Inferring chlorine site density and binding strength from free sodium

An oxide grown on silicon in a chlorine-bearing ambient holds sodium in two forms. Free sodium is a mobile ion of charge +q. Bound sodium sits at a chlorine site and is neutral. The mobile charge per area divided by q is therefore the free density n.

Problem

Two oxides share the same chlorine process and the same equilibration temperature, but received different total sodium densities N. The readings below were made for this exercise and rounded.

Oxide 1: N₁ = 10¹² cm⁻², n₁ = 2.7 × 10¹¹ cm⁻²
Oxide 2: N₂ = 2 × 10¹² cm⁻², n₂ = 1.08 × 10¹² cm⁻²

Each n has a standard uncertainty u = 10¹⁰ cm⁻², rounding included, and the two errors are independent. The totals N are taken as free of error. Find the density S of chlorine sites and the mass-action constant K, with their uncertainties.

Model

Each site binds at most one sodium, all sites are alike, and binding is in equilibrium. With b = N − n the bound density, S − b sites are empty, and

K = n(S − b)/b.

All densities are per area, so K is too. A small K means strong binding. Inserting b = N − n gives

n² + (S + K − N)n − KN = 0.

The product of the two roots is −KN < 0, so one root is positive:

n = ½[N − S − K + √((N − S − K)² + 4KN)].

This is the forward model: S and K give n. The problem asks for the reverse.

Inversion

Write y = n/b, the ratio of free to bound sodium. The mass-action law rearranges to

S·y = K + n.

This is linear in S and K, so two oxides with different y suffice. Subtracting the equation for oxide 1 from that for oxide 2 removes K:

S = (n₂ − n₁)/(y₂ − y₁), K = S·y₁ − n₁.

The readings give

b₁ = 7.30 × 10¹¹ cm⁻², y₁ = 0.370
b₂ = 9.20 × 10¹¹ cm⁻², y₂ = 1.17

and hence

S = 1.01 × 10¹² cm⁻²
K = 1.03 × 10¹¹ cm⁻².

Put back into the forward model, this pair returns both readings.

Free sodium density n is plotted against the total density N, with S = 1.01 × 10¹² cm⁻² and K = 1.03 × 10¹¹ cm⁻² held fixed, together with the two readings and the limit K = 0 for the same S. In that limit no sodium is free until N reaches S, and all further sodium stays free. The curve for the inferred K lies above the limit, with the widest gap at N = S.

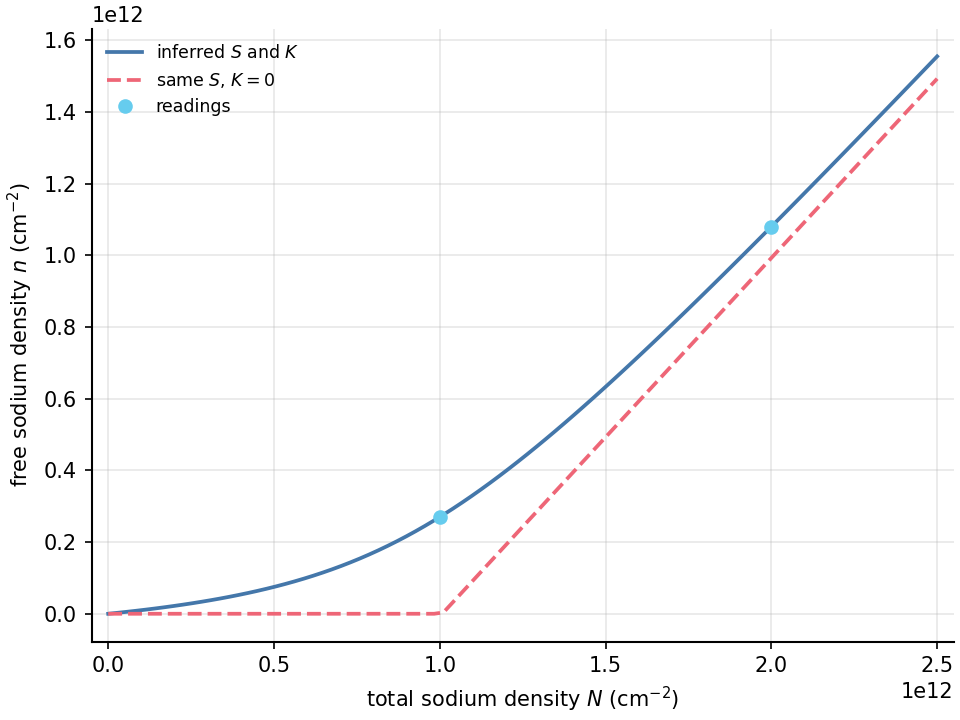

How the errors carry through

An error dn at fixed N also changes b, by −dn. Therefore

dy = dn/b + n·dn/b² = N·dn/b².

Differentiate S(y₂ − y₁) = n₂ − n₁ and collect terms. With a₁ = ∂S/∂n₁ and a₂ = ∂S/∂n₂,

a₁ = (S·N₁/b₁² − 1)/(y₂ − y₁)
a₂ = (1 − S·N₂/b₂²)/(y₂ − y₁).

For K, use whichever oxide's equation does not contain the varied reading explicitly. K = S·y₂ − n₂ gives ∂K/∂n₁ = y₂a₁, and K = S·y₁ − n₁ gives ∂K/∂n₂ = y₁a₂.

Here a₁ = 1.11 and a₂ = −1.72. To first order, independent errors add in squares:

u(S) = u√(a₁² + a₂²) = 2.0 × 10¹⁰ cm⁻²
u(K) = u√(y₂²a₁² + y₁²a₂²) = 1.4 × 10¹⁰ cm⁻².

In relative terms these are 2.0 % for S and 14 % for K.

The errors of S and K are linked, because both come from the same readings. Their covariance is

cov(S, K) = u²(y₂a₁² + y₁a₂²),

which is positive, and the correlation coefficient is 0.86. An overestimate of S thus tends to come with an overestimate of K. Any quantity computed from both needs this covariance as well as the two uncertainties.

To test the first-order step, raise n₁ by u and lower n₂ by u. Since a₁ > 0 and a₂ < 0, both changes raise S. Repeating the full inversion moves S by 2.98 × 10¹⁰ cm⁻²; the linear formula predicts 2.82 × 10¹⁰ cm⁻².

Oxide 1: as many sites as sodium

The inferred S differs from N₁ by less than u(S), so the data are compatible with S = N₁. Suppose this equality is now added as a premise. Then S − b₁ = n₁: each free sodium leaves one site empty. The mass-action law becomes

K = n₁²/(N₁ − n₁) = 9.99 × 10¹⁰ cm⁻².

One reading now fixes K. Taking the logarithm and differentiating,

dK/K = [2 + n₁/(N₁ − n₁)]·dn₁/n₁.

The relative error of K is more than twice that of n₁. The factor is 2.37 here, so u(K) = 8.8 × 10⁹ cm⁻². This is smaller than the two-oxide value, and the gain rests on the added premise S = N₁.

Answer

From the two readings alone:

S = (1.01 ± 0.02) × 10¹² cm⁻²
K = (0.103 ± 0.014) × 10¹² cm⁻²

Equal numbers of sites and sodium do not mean complete neutralisation: in oxide 1, 27 % of the sodium is still free. With S = N₁, setting n₁ = 0 in the mass-action result would require K = 0.